# The terms of $d^2$ and the Racah parameters $A$, $B$, $C$

## Premises and conventions

Two equivalent electrons occupy one $nd$ shell outside closed shells. Each has an orbital $u(r)Y_{2m}(\theta,\varphi)/r$, where the real radial function $u$ is the same for all states and $\int_0^\infty u^2\,dr=1$. The Hamiltonian is nonrelativistic, with no spin–orbit coupling and no external field. The repulsion at electron separation $r_{12}$,

$$V=\frac{\kappa}{r_{12}},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0},$$

is treated in first order within this single configuration. The one-electron energies and the interaction with the spherical closed shells add the same constant to every state, and this constant is dropped. All results below hold under these premises.

Spherical harmonics and coupling coefficients carry the Condon–Shortley phases. A term ${}^{2S+1}L$ is the set of $(2L+1)(2S+1)$ states with total orbital angular momentum $L$ and total spin $S$. The letters S, P, D, F, G stand for $L=0,1,2,3,4$.

## Problem 1. Find the terms

List the terms of $d^2$ allowed by the Pauli principle, and show that each has a single energy.

**Solution.** A $d$ shell has ten spin-orbitals, so two electrons have $\binom{10}{2}=45$ states. Their orbital angular momenta couple to $L=0,\dots,4$ and their spins to $S=0$ or $1$.

> **Predict.** There are ten pairs $(L,S)$. Which of them change sign when the electrons are exchanged?

Both electrons have the same radial function, so the exchange symmetry of the spatial state is that of its Clebsch–Gordan coefficients:

$$\langle 2m_2\,2m_1|LM\rangle=(-1)^L\langle 2m_1\,2m_2|LM\rangle .$$

The spin state is antisymmetric for $S=0$ and symmetric for $S=1$, which gives a factor $(-1)^{S+1}$. The product of the two factors must be $-1$, so $L+S$ is even. The terms are

$${}^1S,\quad {}^3P,\quad {}^1D,\quad {}^3F,\quad {}^1G,$$

and they contain $1+9+5+21+9=45$ states, as required.

The operator $V$ commutes with all components of the total orbital angular momentum and of the total spin. Since each term occurs once, $V$ is diagonal in the coupled states and has the same value throughout a term. The task is reduced to five expectation values $E(L)$.

## Problem 2. Separate radius from angle

Write $E(L)$ as a sum of radial integrals multiplied by angular coefficients.

**Solution.** Let $r_<$ and $r_>$ be the smaller and the larger of the two radii, and $\omega$ the angle between the position vectors. The expansion in Legendre polynomials reads

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\cos\omega).$$

Define the spherical tensors $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. The addition theorem turns each polynomial into a scalar product of one-electron operators:

$$P_k(\cos\omega)=\sum_{q=-k}^{k}(-1)^qC^{(k)}_q(1)\,C^{(k)}_{-q}(2).$$

> **Predict.** The sum over $k$ is infinite. How many of its members contribute within a $d$ shell?

A matrix element of $C^{(k)}_q$ between two $d$ orbitals vanishes for odd $k$ by parity, and for $k>4$ by the triangle rule. Three members remain:

$$E(L)=\sum_{k=0,2,4}f_k(L)\,F^k,\qquad f_k(L)=\langle LM|P_k(\cos\omega)|LM\rangle . \tag{1}$$

The Slater integrals, whose superscript is a label and not a power, are

$$F^k=\kappa\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,u^2(r_1)\,u^2(r_2)\,dr_1\,dr_2 . \tag{2}$$

Because $P_0=1$, the coefficient $f_0$ equals 1 for every term. Thus $F^0$ shifts the whole configuration, while $F^2$ and $F^4$ split it.

## Problem 3. Compute the angular coefficients

Find $f_2(L)$ and $f_4(L)$ by Racah's tensor algebra, and write out the five energies.

**Solution.** Take the Wigner–Eckart theorem in the convention

$$\langle lm|C^{(k)}_q|lm'\rangle=(-1)^{l-m}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}\langle l\|C^{(k)}\|l\rangle ,$$

in which the reduced matrix element is

$$\langle l\|C^{(k)}\|l\rangle=(-1)^l(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}.$$

For $l=2$ the square of the last $3j$ symbol is $\frac12\int_{-1}^1P_2(\mu)^2P_k(\mu)\,d\mu$, which equals $2/35$ for both $k=2$ and $k=4$. The squared reduced element is therefore $25\cdot2/35=10/7$ in both cases.

Racah's theorem for the scalar product of two tensors that act on different electrons then gives, for $k=2$ and $4$,

$$f_k(L)=(-1)^L\,\frac{10}{7}\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}. \tag{3}$$

With four arguments equal to 2, Racah's sum for the $6j$ symbol becomes

$$\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}=D_LD_k\sum_z\frac{(-1)^z(z+1)!}{(8-z)!\,[(z-4-L)!\,(z-4-k)!\,(4+L+k-z)!]^2},$$

where $D_j=(4-j)!\,(j!)^2/(5+j)!$. The integer $z$ runs over the values for which no factorial has a negative argument.

> **Predict.** How many values of $z$ contribute when $k=4$?

For $k=4$ the conditions $z\ge8$ and $z\le8$ leave one value, and the symbol equals $(4!)^2/[(4-L)!\,(5+L)!]$.

For $k=2$ there are at most three values. With $L=3$, for example, $z=7$ and $z=8$ give the sum $(9!-8!)/4=2\cdot8!$. Multiplication by $D_3=36/8!$ and $D_2=1/630$ gives $4/35$. The remaining values of $L$ follow in the same way, and equation (3) supplies the last two columns of the table.

| Term | $6j$, $k=2$ | $6j$, $k=4$ | $49f_2$ | $441f_4$ |
|---|---|---|---|---|
| ${}^1S$ | 1/5 | 1/5 | 14 | 126 |
| ${}^3P$ | −1/10 | 2/15 | 7 | −84 |
| ${}^1D$ | −3/70 | 2/35 | −3 | 36 |
| ${}^3F$ | 4/35 | 1/70 | −8 | −9 |
| ${}^1G$ | 2/35 | 1/630 | 4 | 1 |

Absorb the denominators into integrals written with a subscript:

$$F_0=F^0,\qquad F_2=\frac{F^2}{49},\qquad F_4=\frac{F^4}{441}.$$

Equation (1) now reads

$$\begin{aligned}E({}^3F)&=F_0-8F_2-9F_4,\\E({}^3P)&=F_0+7F_2-84F_4,\\E({}^1D)&=F_0-3F_2+36F_4,\\E({}^1G)&=F_0+4F_2+F_4,\\E({}^1S)&=F_0+14F_2+126F_4.\end{aligned}\tag{4}$$

## Problem 4. Check the table without $6j$ symbols

Obtain $E({}^1G)$ from a single product of orbitals. Then find a sum rule that involves all five terms.

**Solution.** The state with $L=M=4$ has both electrons in the orbital $m=2$. In its expectation value neither electron changes $m$, so the $q=0$ member of the addition theorem is the one that contributes. Hence $f_k(4)$ is the square of the one-electron average of $P_k(\mu)$, where $\mu=\cos\theta$.

The normalised distribution of $\mu$ for $m=2$ is $\frac{15}{16}(1-\mu^2)^2$. The averages of $P_2$ and $P_4$ over it are $-2/7$ and $1/21$. Their squares, $4/49$ and $1/441$, reproduce the ${}^1G$ row.

> **Predict.** What is the trace of $P_2(\cos\omega)$ over all 25 products of two $d$ orbitals?

The sum $\sum_m|Y_{2m}|^2$ is independent of direction, so each $C^{(k)}_q$ with $k>0$ has zero trace in the shell. The trace of a product of operators on different electrons is the product of their traces, and it vanishes too. In the coupled basis this says $\sum_L(2L+1)f_k(L)=0$ for $k=2$ and $4$. The table satisfies both conditions:

$$14+21-15-56+36=0,\qquad 126-252+180-63+9=0.$$

## Problem 5. Introduce $A$, $B$ and $C$

Find three combinations of the Slater integrals such that the two triplet energies depend on two of them.

**Solution.** Begin with the difference of the triplet energies in equation (4):

$$E({}^3P)-E({}^3F)=15F_2-75F_4=15(F_2-5F_4).$$

Define $B=F_2-5F_4$ and substitute $F_2=B+5F_4$ in all five energies.

> **Predict.** After this substitution, how do the coefficients of $F_4$ in the two triplets compare?

They must be equal, because the difference of the triplets is $15B$. The substitution gives

$$\begin{aligned}E({}^3F)&=F_0-8B-49F_4,\\E({}^3P)&=F_0+7B-49F_4,\\E({}^1D)&=F_0-3B+21F_4,\\E({}^1G)&=F_0+4B+21F_4,\\E({}^1S)&=F_0+14B+196F_4.\end{aligned}$$

Call the common part of the triplets $A=F_0-49F_4$. When $A$ is taken out of the three singlets, the remainders in $F_4$ are $70F_4$, $70F_4$ and $245F_4$. Their greatest common factor is $35F_4$, which defines $C$. The **Racah parameters** are

$$A=F_0-49F_4,\qquad B=F_2-5F_4,\qquad C=35F_4, \tag{5}$$

and the **term energies of $d^2$** are

$$\boxed{\begin{aligned}E({}^3F)&=A-8B,\\E({}^3P)&=A+7B,\\E({}^1D)&=A-3B+2C,\\E({}^1G)&=A+4B+2C,\\E({}^1S)&=A+14B+7C.\end{aligned}}\tag{6}$$

The triplet splitting is $15B$, free of $C$. It still depends on $F^4$, which enters through $B$. The change of parameters loses no information, since its inverse is $F_0=A+7C/5$, $F_2=B+C/7$, $F_4=C/35$.

## Problem 6. Explain why the triplets contain no $C$

Replace $V$ by the contact interaction $\lambda\,\delta^3(\mathbf r_1-\mathbf r_2)$ with constant $\lambda$, and find its Racah parameters.

**Solution.** The completeness of the spherical harmonics gives

$$\delta^3(\mathbf r_1-\mathbf r_2)=\frac{\delta(r_1-r_2)}{r_1^2}\sum_{k=0}^\infty\frac{2k+1}{4\pi}P_k(\cos\omega).$$

The angular operators are those of Problem 2. Equations (1), (4) and (6) therefore continue to hold, with the radial integrals replaced by

$$F^k=(2k+1)K,\qquad K=\frac{\lambda}{4\pi}\int_0^\infty\frac{u^4}{r^2}\,dr .$$

> **Predict.** A triplet has an antisymmetric spatial function. What energy does a contact interaction give it, and what follows for $A$ and $B$?

An antisymmetric function vanishes at $\mathbf r_1=\mathbf r_2$, so both triplet energies are zero. The equations $A-8B=0$ and $A+7B=0$ then require $A=B=0$. Direct substitution in equation (5) agrees:

$$A=K-\frac{49\cdot9K}{441}=0,\qquad B=\frac{5K}{49}-\frac{5\cdot9K}{441}=0,\qquad C=\frac{5K}{7}.$$

The energies are linear in the interaction. Within $d^2$, changing $C$ at fixed $A$ and $B$ is thus equivalent to adding a contact interaction. The triplets do not respond to that change because their two electrons have zero amplitude to be at the same point.

## Problem 7. Order the terms

Find the lowest and the highest term for an arbitrary radial function with finite Slater integrals. Determine what fixes the order of the other three.

**Solution.** Return to the Coulomb repulsion. Subtracting $E({}^3F)$ in equation (6) removes $A$ and leaves the excitation energies

$$\begin{aligned}\Delta({}^1D)&=5B+2C,&\Delta({}^3P)&=15B,\\\Delta({}^1G)&=12B+2C,&\Delta({}^1S)&=22B+7C.\end{aligned}\tag{7}$$

> **Predict.** The parameter $B$ is a difference of two positive quantities. Can some radial function make it negative?

The integrand of equation (2) is symmetric in the two radii, so the integral is twice its part with $r_2<r_1$. Put $r_1=r$ and $r_2=tr$ in that part:

$$F^k=\int_0^1t^k\,W(t)\,dt,\qquad W(t)=2\kappa\int_0^\infty u^2(r)\,u^2(tr)\,dr . \tag{8}$$

The weight $W$ is nonnegative and not identically zero, and $0<t^4<t^2$ inside the interval. The ratio $\rho=F^4/F^2$ therefore lies between 0 and 1. Equation (5) becomes

$$B=\frac{(9-5\rho)F^2}{441},\qquad C=\frac{35\rho F^2}{441},\qquad \frac CB=\frac{35\rho}{9-5\rho}, \tag{9}$$

so both $B$ and $C$ are positive.

All four excitation energies are then positive, and ${}^3F$ is the lowest term. It has the largest spin and, for that spin, the largest $L$, which proves Hund's first two rules for the ground term of $d^2$ under the stated premises. The highest term is ${}^1S$: it lies $7B+7C$ above ${}^3P$ and $10B+5C$ above ${}^1G$, and ${}^1G$ lies $7B$ above ${}^1D$.

The position of ${}^3P$ remains to be found. By equation (7) it is above ${}^1D$ when $C<5B$ and below ${}^1G$ when $C>3B/2$. The ratio $C/B$ increases with $\rho$, reaching $3/2$ at $\rho=27/85$ and 5 at $\rho=3/4$. Hence

$$E({}^3F)<E({}^1D)<E({}^3P)<E({}^1G)<E({}^1S)\quad\text{for}\quad\frac{27}{85}<\rho<\frac34 . \tag{10}$$

One ratio of intervals is independent of the radial function, because $B$ cancels from it:

$$\frac{E({}^3P)-E({}^3F)}{E({}^1G)-E({}^1D)}=\frac{15}{7}.$$

## Problem 8. Radial integrals for a model of Zr²⁺

Take Zr²⁺ in the configuration $4d^2$, with 36 further electrons in closed shells. Model the $4d$ orbital by a hydrogenic function with an assumed effective charge $Z^*$ = 10. With the Bohr radius $a_0$,

$$u\propto x^3(6-x)\,e^{-x/2},\qquad x=\frac{Z^*r}{2a_0}.$$

Compute $F^0$, $F^2$ and $F^4$. The numbers here and in Problem 9 rest on this assumed shape and charge, so they are results of the model and not measured properties of the ion.

**Solution.** The integral $\int_0^\infty x^ne^{-x}dx=n!$ fixes the normalisation:

$$u^2\,dr=w(x)\,dx,\qquad w(x)=\frac{x^6(6-x)^2e^{-x}}{8\cdot6!}.$$

> **Predict.** How do the Slater integrals scale with $Z^*$, and does $\rho$ depend on it?

Changing from $r$ to $x$ in equation (8) brings out the factor $Z^*/(2a_0)$. With the hartree $E_h=\kappa/a_0$,

$$F^k=Z^*E_h\,I_k,\qquad I_k=\int_0^1t^k\eta(t)\,dt,\qquad \eta(t)=\int_0^\infty w(x)\,w(tx)\,dx .$$

Each Slater integral is proportional to $Z^*$, and $\rho=I_4/I_2$ is independent of it.

To evaluate $\eta$, put $y=(1+t)x$ and $p=t/(1+t)^2$. Then $(6-x)(6-tx)=36-6y+py^2$, and

$$\eta(t)=\frac{p^6}{(8\cdot6!)^2(1+t)}\int_0^\infty y^{12}(36-6y+py^2)^2e^{-y}\,dy .$$

Expand the square and integrate each power of $y$. The integral equals $24\cdot12!\,[93-91p(9-20p)]$, so

$$\eta(t)=\frac{693\,p^6\,[93-91p(9-20p)]}{2(1+t)}.$$

Numerical integration over $t$ gives the following values. Energies in cm⁻¹ mean energy divided by $hc$, and $E_h$ corresponds to 219475 cm⁻¹.

| $k$ | $I_k$ | $F^k$ (cm⁻¹) |
|---|---|---|
| 0 | 0.042673 | 93657 |
| 2 | 0.021573 | 47348 |
| 4 | 0.014780 | 32438 |

## Problem 9. The terms of Zr²⁺ $4d^2$ in the model

Find $A$, $B$, $C$ and the excitation energies. Then find the increase of $C$, at fixed $A$ and $B$, that brings ${}^1D$ level with ${}^3P$.

**Solution.** The subscripted integrals are $F_2$ = 966.3 cm⁻¹ and $F_4$ = 73.56 cm⁻¹. Equation (5) gives

- $A$ = 90052 cm⁻¹,
- $B$ = 598.5 cm⁻¹,
- $C$ = 2574.5 cm⁻¹.

> **Predict.** The model has $\rho$ = 0.685. Is its first excited term a singlet or a triplet?

This value lies between $27/85$ and $3/4$, and equation (9) gives $C/B$ = 4.30. The order (10) applies, so the first excited term is the singlet ${}^1D$. Equation (7) yields the full scheme.

| Term | Excitation energy | In cm⁻¹ | In eV |
|---|---|---|---|
| ${}^3F$ | 0 | 0 | 0 |
| ${}^1D$ | $5B+2C$ | 8141 | 1.01 |
| ${}^3P$ | $15B$ | 8977 | 1.11 |
| ${}^1G$ | $12B+2C$ | 12331 | 1.53 |
| ${}^1S$ | $22B+7C$ | 31188 | 3.87 |

A different $Z^*$ multiplies all these energies by one factor and leaves their order unchanged.

The plot below shows how the order depends on the shape of the radial function: it gives the excitation energies above ${}^3F$ in units of $F^2$, which by equations (7) and (9) are straight lines in $\rho$. The ${}^3P$ term falls while the three singlets rise, and it crosses ${}^1G$ at $\rho=27/85$ and ${}^1D$ at $\rho=3/4$. The model, at $\rho$ = 0.685, lies a little to the left of the second crossing, so its ${}^1D$ term is only slightly below ${}^3P$.

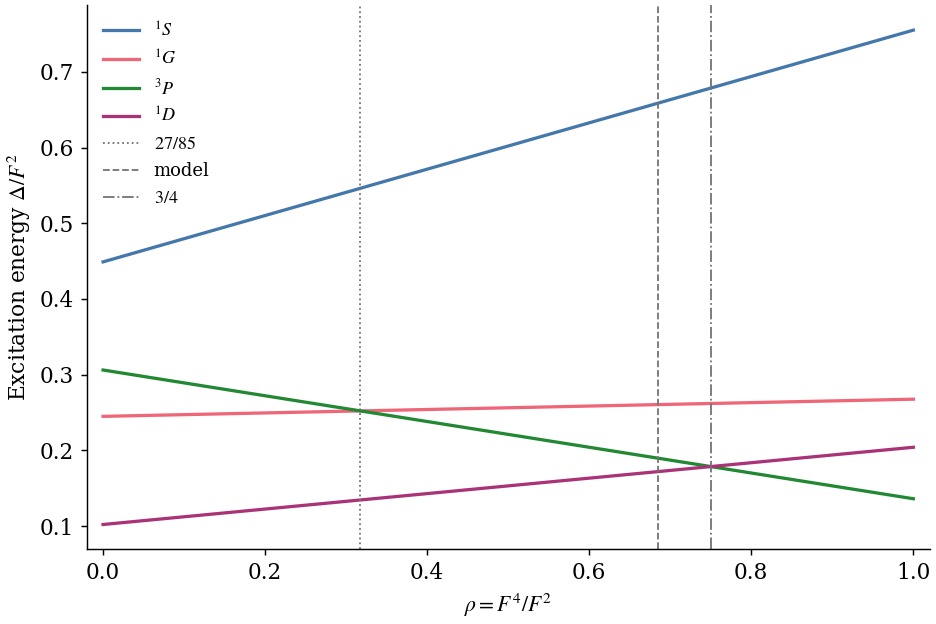

> **Predict.** Which rows of the table move when $C$ increases at fixed $A$ and $B$?

The three singlets move. An increase $\delta C$ raises ${}^1D$ and ${}^1G$ by $2\,\delta C$ and ${}^1S$ by $7\,\delta C$. The gap from ${}^1D$ up to ${}^3P$ is $10B-2C$ = 836 cm⁻¹. It closes for $\delta C=5B-C$ = 418 cm⁻¹, an increase of 16.2 percent. Throughout this change the ${}^3P$ term of the Zr²⁺ model stays $15B$ = 8977 cm⁻¹ above the ${}^3F$ ground term.